\appendix
\section{Pressure-squared law for aluminium lost to ammonia adducts}

When aluminium and gallium precursors share a gas stream with ammonia, part of the aluminium can be bound in adducts before it reaches the growing crystal. This appendix derives the surviving fraction $S$ of the aluminium and the aluminium content $x$ of the solid Al$_x$Ga$_{1-x}$N as functions of the reactor pressure $P$. For fixed molar flows the result is
\begin{equation}
S=e^{-BP^2},\qquad x=\frac{Sy}{Sy+1-y},
\label{eq:result}
\end{equation}
where $y$ is the aluminium fraction of the metals fed to the reactor and $B$ is a constant that does not depend on pressure.

\subsection{Premises and notation}

The reaction zone has volume $V$. It begins at the plane where the metal precursors meet the ammonia and ends at the growth surface. A cross-section of the zone is labelled by the volume $v$ that lies upstream of it, so that $0\le v\le V$. All flows $F_i$ are molar flows (amount of substance per unit time), and all concentrations $c_i$ are amounts of substance per unit volume. The premises are as follows.

\begin{enumerate}
\item The flow is steady plug flow: composition, temperature and velocity are uniform over each cross-section, and axial diffusion is left out.
\item The gas is ideal. Its pressure $P$ is uniform in the zone, and its temperature profile $T(v)$ is the same at every pressure considered.
\item The molar flows at the inlet are fixed while $P$ is varied. The total molar flow $F$ is taken as constant along the zone.
\item Aluminium is lost by an irreversible second-order reaction with ammonia, at the rate $k_2c_{\mathrm{Al}}c_{\mathrm N}$ per unit volume. Here $c_{\mathrm{Al}}$ counts the aluminium species that can still feed growth, and $c_{\mathrm N}$ is the ammonia concentration. The constant $k_2$ depends on temperature but not on pressure. The adduct formed leaves with the exhaust and deposits no aluminium.
\item Ammonia is in excess, so that its molar flow $F_{\mathrm N}$ keeps its inlet value. The effect of a finite excess is derived below.
\item Gallium suffers no loss in the gas, and neither metal deposits upstream of the growth surface.
\item The crystal captures the same fraction $\eta$ of the surviving aluminium flow and of the gallium flow.
\end{enumerate}

\subsection{Aluminium balance}

By the ideal gas law, a total molar flow $F$ at temperature $T$ and pressure $P$ occupies the volume flow
\begin{equation}
Q=\frac{FRT}{P},
\label{eq:Q}
\end{equation}
with $R$ the molar gas constant. In plug flow each species is carried at the common velocity, so its concentration is its molar flow divided by the volume flow:
\begin{equation}
c_i=\frac{F_i}{Q}=\frac{F_i}{F}\,\frac{P}{RT}.
\label{eq:c}
\end{equation}

Consider the slab between $v$ and $v+dv$. In the steady state, the aluminium flow entering the slab minus the flow leaving it equals the loss inside it:
\begin{equation}
F_{\mathrm{Al}}(v)-F_{\mathrm{Al}}(v+dv)=k_2c_{\mathrm{Al}}c_{\mathrm N}\,dv .
\label{eq:slab}
\end{equation}
Division by $dv$ and insertion of Eq.~(\ref{eq:c}) for both concentrations give
\begin{equation}
\frac{dF_{\mathrm{Al}}}{dv}
=-\frac{k_2(T)\,F_{\mathrm N}}{F^2R^2T^2}\,P^2F_{\mathrm{Al}} .
\label{eq:ode}
\end{equation}
Each of the two concentrations has contributed one factor of $P$. The coefficient of $F_{\mathrm{Al}}$ on the right does not contain $F_{\mathrm{Al}}$ itself, because ammonia is in excess. The variables therefore separate. Integration from $v=0$ to $v=V$ gives
\begin{equation}
\ln\frac{F_{\mathrm{Al}}(V)}{F_{\mathrm{Al}}(0)}=-BP^2,
\qquad
B=\frac{F_{\mathrm N}}{F^2R^2}\int_0^V\frac{k_2(T(v))}{T(v)^2}\,dv .
\label{eq:B}
\end{equation}
The surviving fraction is defined as $S=F_{\mathrm{Al}}(V)/F_{\mathrm{Al}}(0)$. Exponentiation yields the first part of Eq.~(\ref{eq:result}). All quantities in $B$ are fixed by the premises when $P$ changes, so $B$ is independent of pressure.

For a uniform temperature the integral reduces to $k_2V/T^2$, and
\begin{equation}
B=\frac{k_2VF_{\mathrm N}}{(FRT)^2}.
\label{eq:Biso}
\end{equation}
A second case can be integrated directly. Let the temperature rise linearly with $v$ from $T_0$ to $T_1$, and let $k_2$ be independent of temperature. Then
\begin{equation}
\int_0^V\frac{dv}{T^2}
=\frac{V}{T_1-T_0}\left(\frac1{T_0}-\frac1{T_1}\right)
=\frac{V}{T_0T_1},
\label{eq:linearT}
\end{equation}
so that Eq.~(\ref{eq:Biso}) holds with $T$ replaced by the geometric mean $\sqrt{T_0T_1}$.

\subsection{Density and residence time}

The same exponent can be read as a loss frequency multiplied by a time. At uniform temperature, Eqs.~(\ref{eq:Q}) and (\ref{eq:c}) give the residence time and the ammonia concentration
\begin{equation}
\tau=\frac VQ=\frac{PV}{FRT},\qquad
c_{\mathrm N}=\frac{F_{\mathrm N}}{F}\,\frac{P}{RT}.
\label{eq:tau}
\end{equation}
Their product with $k_2$ is
\begin{equation}
k_2c_{\mathrm N}\tau=\frac{k_2VF_{\mathrm N}}{(FRT)^2}P^2=BP^2 .
\label{eq:product}
\end{equation}
One power of pressure comes from the denser ammonia and the other from the slower passage of the gas.

The second power depends on the premise of fixed molar flows. Suppose instead that the volume flow $Q$ and the ammonia mole fraction $F_{\mathrm N}/F$ are held fixed. Then $\tau$ is constant while $c_{\mathrm N}$ is proportional to $P$, and the exponent $k_2c_{\mathrm N}\tau$ is linear in pressure.

Equation~(\ref{eq:B}) also fixes the dependence on the flows. If every molar flow is multiplied by a factor $g$ with the temperature profile unchanged, $B$ is divided by $g$. A change of pressure from $P$ to $P'$ thus leaves $S$ unchanged if all flows are multiplied by $(P'/P)^2$.

If ammonia is added to a fixed flow $F_{\mathrm c}$ of all other gases, then $F=F_{\mathrm N}+F_{\mathrm c}$, and $B$ is proportional to $F_{\mathrm N}/(F_{\mathrm N}+F_{\mathrm c})^2$. Its derivative is
\begin{equation}
\frac{d}{dF_{\mathrm N}}\,\frac{F_{\mathrm N}}{(F_{\mathrm N}+F_{\mathrm c})^2}
=\frac{F_{\mathrm c}-F_{\mathrm N}}{(F_{\mathrm N}+F_{\mathrm c})^3}.
\label{eq:flowmax}
\end{equation}
The loss exponent at given pressure and temperature profile therefore grows with the ammonia flow up to $F_{\mathrm N}=F_{\mathrm c}$ and falls beyond it. Past this point the shorter residence time outweighs the larger ammonia fraction.

\subsection{Finite excess of ammonia}

Let each loss event consume $\nu$ molecules of ammonia, and let $s(v)=F_{\mathrm{Al}}(v)/F_{\mathrm{Al}}(0)$. Conservation of ammonia gives
\begin{equation}
\frac{F_{\mathrm N}(v)}{F_{\mathrm N}(0)}=1-\varepsilon(1-s),\qquad
\varepsilon=\frac{\nu F_{\mathrm{Al}}(0)}{F_{\mathrm N}(0)} ,
\label{eq:eps}
\end{equation}
with $0<\varepsilon<1$. Let $b$ denote the exponent accumulated up to $v$, computed with the inlet ammonia flow. It runs from $0$ to $BP^2$. Equation~(\ref{eq:ode}) becomes
\begin{equation}
\frac{ds}{db}=-s\,(1-\varepsilon+\varepsilon s),\qquad s(0)=1 .
\label{eq:finiteode}
\end{equation}
The partial fractions
\begin{equation}
\frac{1}{s(1-\varepsilon+\varepsilon s)}
=\frac1{1-\varepsilon}\left(\frac1s-\frac{\varepsilon}{1-\varepsilon+\varepsilon s}\right)
\label{eq:partial}
\end{equation}
lead, with the initial condition, to
\begin{equation}
\frac{s}{1-\varepsilon+\varepsilon s}=e^{-(1-\varepsilon)b}.
\label{eq:implicit}
\end{equation}
Solving for $s$ gives
\begin{equation}
s=\frac{(1-\varepsilon)e^{-(1-\varepsilon)b}}
{1-\varepsilon e^{-(1-\varepsilon)b}} .
\label{eq:finite}
\end{equation}
For $\varepsilon\to0$ this returns $s=e^{-b}$.

The bracket in Eq.~(\ref{eq:finiteode}) lies between $1-\varepsilon$ and $1$, since $0\le s\le1$. The relative loss rate $-d\ln s/db$ lies between the same limits. Integration up to $b=BP^2$ then bounds the surviving fraction:
\begin{equation}
e^{-BP^2}\le S\le e^{-(1-\varepsilon)BP^2}.
\label{eq:bound}
\end{equation}
The excess-ammonia formula thus underestimates $S$ by a factor no larger than $e^{\varepsilon BP^2}$. It may be used when $\varepsilon BP^2\ll1$, which is the quantitative meaning of premise 5.

\subsection{Role of plug flow}

The exponential form and the dependence on $P^2$ rest on different premises. To separate them, let the temperature and the ammonia concentration be uniform, but let aluminium atoms spend different times $t=\theta\tau$ in the zone. Let $E(\theta)$ be the normalised distribution of $\theta$ in the absence of loss, with mean $1$, and let it be the same at every pressure. Each atom is exposed to the same loss frequency $k_2c_{\mathrm N}$ along its whole path, so it survives a time $t$ with probability $e^{-k_2c_{\mathrm N}t}$. The average over all atoms is
\begin{equation}
S=\int_0^\infty E(\theta)\,e^{-BP^2\theta}\,d\theta .
\label{eq:rtd}
\end{equation}
Pressure enters through $BP^2$ for any such distribution. Plug flow has all atoms at $\theta=1$ and gives $S=e^{-BP^2}$. A perfectly mixed zone has $E(\theta)=e^{-\theta}$ and gives
\begin{equation}
S=\int_0^\infty e^{-(1+BP^2)\theta}\,d\theta=\frac{1}{1+BP^2}.
\label{eq:mixed}
\end{equation}
Since the exponential is convex and $\theta$ has mean $1$, Jensen's inequality gives $S\ge e^{-BP^2}$ in Eq.~(\ref{eq:rtd}). At equal $B$ and $P$, plug flow therefore sets the lower limit of the surviving fraction within this class of flows.

\subsection{Composition of the solid}

The aluminium fraction of the metals fed to the reactor is
\begin{equation}
y=\frac{F_{\mathrm{Al}}(0)}{F_{\mathrm{Al}}(0)+F_{\mathrm{Ga}}} .
\label{eq:y}
\end{equation}
The growth surface receives the flows $SF_{\mathrm{Al}}(0)$ and $F_{\mathrm{Ga}}$ and captures the fraction $\eta$ of each. The solid content is therefore
\begin{equation}
x=\frac{\eta SF_{\mathrm{Al}}(0)}{\eta SF_{\mathrm{Al}}(0)+\eta F_{\mathrm{Ga}}}
=\frac{Sy}{Sy+1-y}.
\label{eq:x}
\end{equation}
In the last step $\eta$ cancels, and numerator and denominator are divided by $F_{\mathrm{Al}}(0)+F_{\mathrm{Ga}}$. The common capture fraction may itself vary with pressure without changing $x$. This completes the derivation of Eq.~(\ref{eq:result}).

The denominator $Sy+1-y=1-y(1-S)$ is the fraction of all metal atoms that survives the passage. Subtracting $x$ from $y$ gives
\begin{equation}
y-x=\frac{y(1-y)(1-S)}{1-y(1-S)} ,
\label{eq:deficit}
\end{equation}
which is positive for $0<y<1$ and $S<1$. The solid is then poorer in aluminium than the feed.

The ratio of aluminium to gallium gives a simpler form. From Eq.~(\ref{eq:x}), $x/(1-x)=Sy/(1-y)$, and hence
\begin{equation}
\ln\frac{x}{1-x}=\ln\frac{y}{1-y}-BP^2 .
\label{eq:logit}
\end{equation}
At fixed molar flows the left side is a straight line in $P^2$ with slope $-B$. Two layers grown at pressures $P_1$ and $P_2$ with the same flows determine the constant without knowledge of $y$:
\begin{equation}
B=\frac{1}{P_2^2-P_1^2}
\left(\ln\frac{x_1}{1-x_1}-\ln\frac{x_2}{1-x_2}\right).
\label{eq:twopoint}
\end{equation}
Differentiation of Eq.~(\ref{eq:logit}) with respect to $P$, with $d\ln[x/(1-x)]=dx/[x(1-x)]$, gives the sensitivity
\begin{equation}
\frac{dx}{dP}=-2BP\,x(1-x).
\label{eq:slope}
\end{equation}
The feed needed for a wanted solid content follows by solving Eq.~(\ref{eq:x}) for $y$:
\begin{equation}
y=\frac{x}{x+S(1-x)} .
\label{eq:inverse}
\end{equation}

\subsection{Illustration: AlGaN near atmospheric pressure}

Consider a model reactor at $P=100$ kPa. The reaction zone has an assumed volume of 100 cm$^3$ and an assumed uniform temperature of 600 K. The loss constant is assumed to be $k_2=0.6$ m$^3$\,mol$^{-1}$\,s$^{-1}$. The total molar flow is 0.008 mol/s, of which 0.0024 mol/s is ammonia. The aluminium fraction of the metal feed is $y=0.2$, and the molar ratio of ammonia to all metal precursors is 2000. The results below belong to this model.

Equation~(\ref{eq:tau}) gives a residence time $\tau=0.251$ s and an ammonia concentration $c_{\mathrm N}=6.01$ mol/m$^3$. The loss exponent and the surviving fraction are
\begin{equation}
BP^2=k_2c_{\mathrm N}\tau=0.904,\qquad S=e^{-BP^2}=0.405.
\label{eq:numS}
\end{equation}
Equation~(\ref{eq:x}) then gives the solid content
\begin{equation}
x=\frac{Sy}{Sy+1-y}=0.0919.
\label{eq:numx}
\end{equation}

The same flows at two lower pressures give the following values.

\begin{center}
\begin{tabular}{cccc}
\hline
$P$ (kPa) & $BP^2$ & $S$ & $x$\\
\hline
80 & 0.579 & 0.561 & 0.123\\
90 & 0.732 & 0.481 & 0.107\\
100 & 0.904 & 0.405 & 0.0919\\
\hline
\end{tabular}
\end{center}

At the highest of these pressures, Eq.~(\ref{eq:slope}) gives a fall in $x$ of 0.00151 per kPa. To obtain a solid with $x=0.2$ at that pressure, Eq.~(\ref{eq:inverse}) requires a feed with $y=0.382$, at unchanged total and ammonia flows.

The choice of feed by Eq.~(\ref{eq:inverse}) is illustrated by the plot of $x$ against $P$ for the original feed, $y=0.2$, and the raised feed, $y=0.382$, with the total flow held at 0.008 mol/s, the ammonia flow at 0.0024 mol/s, and the volume, temperature and $k_2$ of the model unchanged. Both curves fall with pressure, and the raised feed reaches the wanted content at 100 kPa. At lower pressures the same raised feed gives a solid richer in aluminium than wanted.

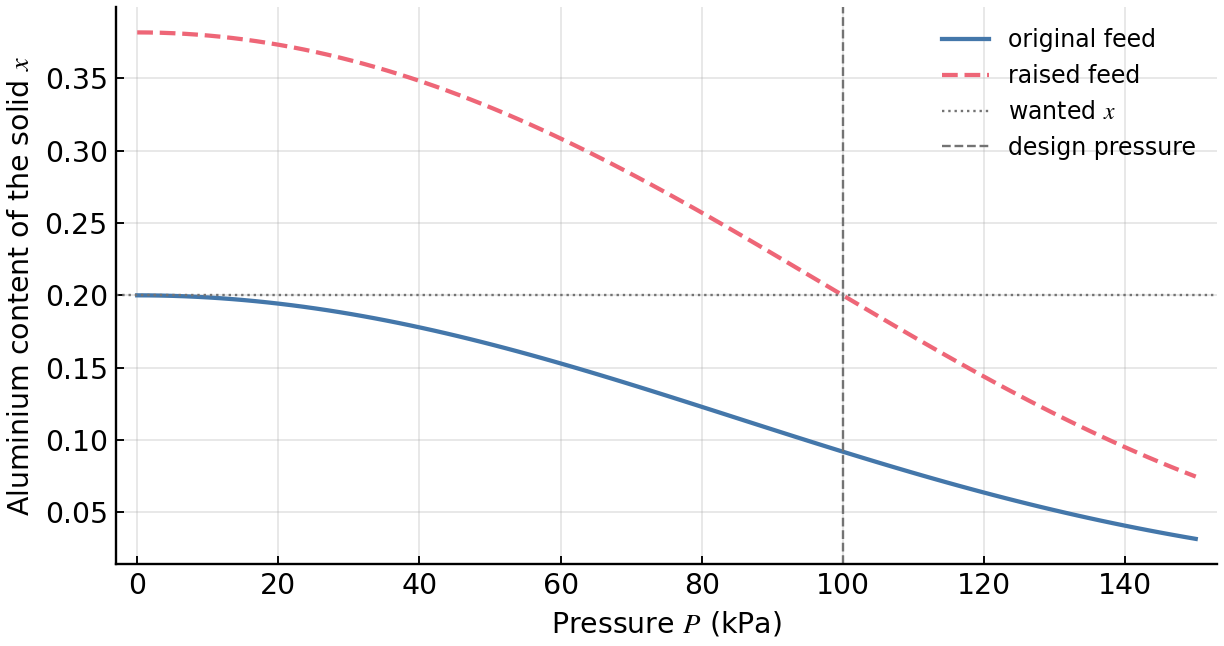

The premise of excess ammonia can be checked with Eq.~(\ref{eq:bound}). For the original feed and an assumed consumption of one ammonia molecule per loss event, $\varepsilon$ is $y$ divided by the ammonia-to-metal ratio. The excess-ammonia formula then underestimates $S$ by at most 0.00904\,\% of its computed value.